## Appendix: Gold thickness limit for a solder joint with printed paste

### Premises, notation and data

A pad carries a gold layer of thickness $t$ on nickel. During reflow the gold dissolves wholly in the molten solder, and the nickel does not dissolve. The joint is counted as safe from gold embrittlement if its average gold mass fraction stays below a set limit $w$, with $0<w<1$. This criterion is a convention of the calculation. The gold mass fraction is defined as

$$
c=\frac{m_{\rm Au}}{m_{\rm Au}+m_{\rm s}},
$$

where $m_{\rm Au}$ is the mass of dissolved gold and $m_{\rm s}$ is the mass of solder metal without that gold. The solder is free of gold at the start.

The joint is made from a SnAgCu ball and a deposit of SnAgCu paste printed on the pad. Paste consists of metal powder and flux. Here "flux" means everything in the paste that is not metal. Ball and powder have the same density $\rho_{\rm s}$, all of the powder joins the molten ball, and none of the flux becomes part of the solder metal. The print contains no voids. All volumes and densities refer to the same temperature, that of the unheated parts.

The symbols are:

- $V_{\rm b}$, the volume of the ball, and $V_{\rm p}$, the volume of the wet paste;
- $V$, the volume of solder metal before it takes up gold;
- $x$, the metal mass fraction of the paste, and $f$, its metal volume fraction;
- $\rho_{\rm Au}$ and $\rho_{\rm f}$, the densities of gold and flux;
- $A$, the total pad area that carries gold.

The model joint has a ball of diameter $D=$ 300 µm. The pad below it is a disc of diameter 250 µm with immersion gold of thickness 0.05 µm. The pad above the ball carries no gold. The wet paste is a cylinder of diameter $d_{\rm p}=$ 300 µm and height $h_{\rm p}=$ 100 µm. The limit is set at $w=$ 3 %.

The material parameters are assumed: $\rho_{\rm s}=$ 7.4 g/cm³, $\rho_{\rm Au}=$ 19 g/cm³, $\rho_{\rm f}=$ 1 g/cm³ and $x=$ 88 %. The numerical results below are therefore those of the model joint.

The geometry gives

$$
V_{\rm b}=\frac{\pi D^3}{6},\qquad V_{\rm p}=\frac{\pi d_{\rm p}^2h_{\rm p}}{4},
$$

that is, $V_{\rm b}=$ 0.0141 mm³ and $V_{\rm p}=$ 0.00707 mm³. The gold-bearing area is $A=$ 0.0491 mm².

### A wrong derivation

**The derivation in this section is wrong, and so is its result.** Its equations carry the letter W.

The gold layer has the mass

$$
m_{\rm Au}=\rho_{\rm Au}At. \tag{W1}
$$

The ball and the paste are both put on the pad before reflow, so their volumes are added to obtain the solder volume:

$$
V_{\rm W}=V_{\rm b}+V_{\rm p}. \tag{W2}
$$

Multiplication by the solder density gives the solder mass:

$$
m_{\rm s}=\rho_{\rm s}(V_{\rm b}+V_{\rm p}). \tag{W3}
$$

The requirement $c<w$ becomes

$$
\rho_{\rm Au}At<w\left[\rho_{\rm Au}At+\rho_{\rm s}(V_{\rm b}+V_{\rm p})\right]. \tag{W4}
$$

Collecting the terms in $t$ and dividing by $(1-w)\rho_{\rm Au}A$ gives

$$
t<t_{\rm W}=\frac{w\,\rho_{\rm s}(V_{\rm b}+V_{\rm p})}{(1-w)\,\rho_{\rm Au}A}. \tag{W5}
$$

For the model joint, $V_{\rm W}=$ 0.0212 mm³ and the wrong limit is $t_{\rm W}=$ 5.20 µm.

### The symptom: metal heavier than its paste

A mass check on the paste exposes the error. A quantity of paste with mass $M$ contains metal of volume $xM/\rho_{\rm s}$ and flux of volume $(1-x)M/\rho_{\rm f}$. Its density is therefore

$$
\rho_{\rm p}=\frac{1}{x/\rho_{\rm s}+(1-x)/\rho_{\rm f}}. \tag{A1}
$$

With the assumed parameters, $\rho_{\rm p}=$ 4.19 g/cm³. The whole wet print, flux included, weighs $\rho_{\rm p}V_{\rm p}=$ 0.0296 mg. Equation (W3) assigns to its metal alone the mass $\rho_{\rm s}V_{\rm p}=$ 0.0523 mg. The metal would outweigh the paste that contains it, which is impossible.

A second check leads to the same place. Let a volume $\Delta V$ of flux be added to the print, with the amount of powder unchanged. The masses of solder metal and gold remain the same, so the gold fraction at a given $t$ remains the same too. Equation (W5) nevertheless raises the permitted thickness by

$$
\Delta t_{\rm W}=\frac{w\,\rho_{\rm s}\,\Delta V}{(1-w)\,\rho_{\rm Au}A}.
$$

In the extreme case the print is pure flux of the same volume $V_{\rm p}$. The ball is then the sole source of solder, and the mass balance permits 3.47 µm of gold. The wrong formula still permits 5.20 µm, because it contains no quantity that distinguishes powder from flux.

### The faulty line

The faulty line is (W2). It takes the volume of paste before reflow as a volume of solder. Equation (W3) then multiplies the flux volume by the density of metal and so creates a fictitious solder mass

$$
\rho_{\rm s}(1-f)V_{\rm p},
$$

where $f$ is the fraction of the paste volume occupied by metal. In the model joint this fictitious mass is 0.0263 mg. The gold mass in (W1), the criterion and the algebra from (W4) to (W5) need no change.

### The mended derivation

**Metal in the paste.** The metal volume fraction is the metal volume in a mass $M$ of paste divided by the total volume of that mass:

$$
f=\frac{x/\rho_{\rm s}}{x/\rho_{\rm s}+(1-x)/\rho_{\rm f}}
=\frac{x\rho_{\rm f}}{x\rho_{\rm f}+(1-x)\rho_{\rm s}}. \tag{A2}
$$

The second form follows on multiplying numerator and denominator by $\rho_{\rm s}\rho_{\rm f}$. For the model paste, $f=$ 0.498. Comparison of (A1) and (A2) gives $f\rho_{\rm s}=x\rho_{\rm p}$. Both sides are the mass of metal per unit volume of paste.

**Solder volume.** The ball contributes its full volume and the paste contributes its metal:

$$
V=V_{\rm b}+fV_{\rm p}. \tag{A3}
$$

This replaces (W2). The model joint has $V=$ 0.0177 mm³ and a solder mass $\rho_{\rm s}V=$ 0.131 mg.

**Gold fraction.** With $m_{\rm Au}=\rho_{\rm Au}At$ and $m_{\rm s}=\rho_{\rm s}V$,

$$
c(t)=\frac{\rho_{\rm Au}At}{\rho_{\rm Au}At+\rho_{\rm s}V}. \tag{A4}
$$

Its derivative is

$$
\frac{dc}{dt}=\frac{\rho_{\rm Au}A\,\rho_{\rm s}V}{(\rho_{\rm Au}At+\rho_{\rm s}V)^2}>0,
$$

so the gold fraction rises with thickness, and the condition $c<w$ sets an upper limit on $t$.

**Thickness limit.** The denominator in (A4) is positive. Multiplying $c<w$ by it gives

$$
\rho_{\rm Au}At<w\rho_{\rm Au}At+w\rho_{\rm s}V,
$$

and collecting the gold terms gives

$$
(1-w)\rho_{\rm Au}At<w\rho_{\rm s}V.
$$

Since $1-w>0$, division preserves the inequality:

$$
\boxed{\,t<t_{\max}=\frac{w\,\rho_{\rm s}V}{(1-w)\,\rho_{\rm Au}A},\qquad V=V_{\rm b}+fV_{\rm p}\,} \tag{A5}
$$

The factor $1-w$ arises because the dissolved gold is itself part of the total mass. For the model joint, $t_{\max}=$ 4.33 µm.

### Size of the error

The wrong and the mended limits differ in the solder volume alone. Their ratio is

$$
r=\frac{t_{\rm W}}{t_{\max}}=\frac{V_{\rm b}+V_{\rm p}}{V_{\rm b}+fV_{\rm p}},
$$

and the relative error is

$$
r-1=\frac{(1-f)V_{\rm p}}{V_{\rm b}+fV_{\rm p}}. \tag{A6}
$$

For the 300 µm ball with its print, the wrong limit is too high by 0.871 µm, or 20.1 %. The pad area, the gold density and the chosen $w$ cancel from the relative error.

The consequence for the criterion follows by inserting $t_{\rm W}=rt_{\max}$ into (A4). From (A5), $\rho_{\rm Au}At_{\rm W}=rw\rho_{\rm s}V/(1-w)$, so

$$
c(t_{\rm W})=\frac{rw}{1-w+rw}. \tag{A7}
$$

A gold layer at the wrong limit thus gives an average gold fraction of 3.58 % instead of the permitted 3 %. Every thickness with $t_{\max}\le t<t_{\rm W}$ is accepted by the wrong formula although it violates the criterion.

The immersion layer of 0.05 µm lies below both limits. Its average gold fraction is 0.0357 %, while the paste-volume error would give 0.0297 %. The slip understates the gold content but does not change the verdict for this layer.

| Quantity | Wet paste counted as solder (wrong) | Metal in paste counted |
|---|---:|---:|
| Solder volume / mm³ | 0.0212 | 0.0177 |
| Thickness limit / µm | 5.20 | 4.33 |
| Gold fraction from the immersion layer / % | 0.0297 | 0.0357 |

### Dependence on the share of paste

Let $u=V_{\rm p}/V_{\rm b}$. Dividing numerator and denominator of $r$ by $V_{\rm b}$ gives

$$
r(u)=\frac{1+u}{1+fu},\qquad
\frac{dr}{du}=\frac{1-f}{(1+fu)^2}. \tag{A8}
$$

For $0<f<1$ the derivative is positive, so the error grows with the amount of paste per ball. It vanishes at $u=0$, where no paste is used. As the ball volume goes to zero at fixed paste volume, $u\to\infty$ and $r\to1/f$. This is the ratio for a joint formed from paste alone.

The table uses the same paste composition throughout. The row $u=1/2$ is the model joint.

| $u=V_{\rm p}/V_{\rm b}$ | $r=t_{\rm W}/t_{\max}$ |
|---:|---:|
| 0 | 1 |
| 1/4 | 1.11 |
| 1/2 | 1.20 |
| 1 | 1.34 |
| 2 | 1.50 |
| no ball | 2.01 |

### Mass fraction is not volume fraction

Replacing $V_{\rm p}$ by $xV_{\rm p}$ does not complete the correction, because $x$ is a mass fraction. Equation (A2) can be written as

$$
f=\frac{x}{x+(1-x)\rho_{\rm s}/\rho_{\rm f}}.
$$

For $0<x<1$ and $\rho_{\rm s}>\rho_{\rm f}$, the denominator exceeds 1, hence $f<x$. The volume $V_{\rm b}+xV_{\rm p}$ is therefore still too large. The thickness limit derived from it has the relative error

$$
\frac{(x-f)V_{\rm p}}{V_{\rm b}+fV_{\rm p}}.
$$

In the model joint this half-mended limit is 5.00 µm, which is 15.3 % above $t_{\max}$.

The three thickness limits coincide at zero print height and separate steadily as the print becomes higher, with the half-mended limit closer to the wrong one than to $t_{\max}$. They are plotted against $h_{\rm p}$ for a ball of diameter 300 µm, a print of diameter 300 µm, a metal mass fraction $x=$ 88 % and a limit $w=$ 3 %, with the pad and the densities of the model joint.

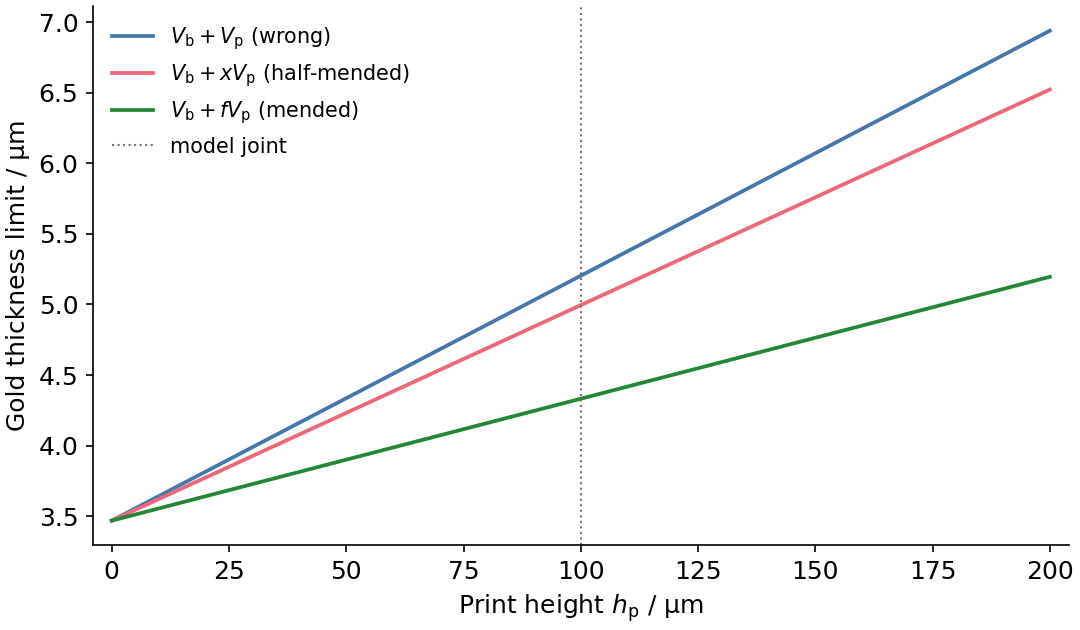

If the wet print is weighed instead of measured by volume, $x$ is the appropriate fraction. A print of mass $M_{\rm p}$ supplies the metal mass $xM_{\rm p}$, and the total solder mass is

$$
m_{\rm s}=\rho_{\rm s}V_{\rm b}+xM_{\rm p}. \tag{A9}
$$

This mass takes the place of $\rho_{\rm s}V$ in (A5). The two routes agree because $M_{\rm p}=\rho_{\rm p}V_{\rm p}$ and $x\rho_{\rm p}=f\rho_{\rm s}$.

### Several gold layers and solder that already contains gold

If several pads feed gold into one joint, their masses add. For pads of area $A_i$ and gold thickness $t_i$, the derivation of (A5) gives

$$
\sum_i A_it_i<\frac{w\,\rho_{\rm s}V}{(1-w)\,\rho_{\rm Au}}. \tag{A10}
$$

With equal thickness on all pads, this reduces to (A5) with $A=\sum_iA_i$. If the upper pad of the model joint had the same gold-bearing area and the same gold thickness as the lower one, the limit on each layer would be 2.17 µm.

Let the solder instead start with a gold mass fraction $w_0<w$, and let $\rho_{\rm s}$ and $V$ describe this gold-bearing solder. The initial gold mass is $w_0\rho_{\rm s}V$, and the criterion reads

$$
\frac{w_0\rho_{\rm s}V+\rho_{\rm Au}At}{\rho_{\rm s}V+\rho_{\rm Au}At}<w.
$$

Clearing the denominator and collecting the terms in $t$ yields

$$
t<\frac{(w-w_0)\,\rho_{\rm s}V}{(1-w)\,\rho_{\rm Au}A}. \tag{A11}
$$

The permitted thickness falls linearly with $w_0$ at fixed $\rho_{\rm s}V$ and vanishes as $w_0\to w$.

### Average and local gold content

Equation (A5) bounds the average over the joint. It does not bound the gold fraction in each part. Suppose that all gold from the lower pad stays in a solder column of area $A$ and height $s$ directly above that pad. The column contains the solder mass $\rho_{\rm s}As$, so its gold fraction is

$$
c_{\rm loc}=\frac{\rho_{\rm Au}t}{\rho_{\rm Au}t+\rho_{\rm s}s}. \tag{A12}
$$

The pad area has cancelled. The local fraction is below $w$ if

$$
s>s_w=\frac{(1-w)\,\rho_{\rm Au}t}{w\,\rho_{\rm s}}. \tag{A13}
$$

For the immersion layer, $s_w=$ 4.15 µm. If its gold stays within a lower column than this, the local fraction exceeds $w$ although the joint average satisfies the criterion. The total solder volume does not enter $s_w$, so a larger ball or print raises $t_{\max}$ without changing this local condition.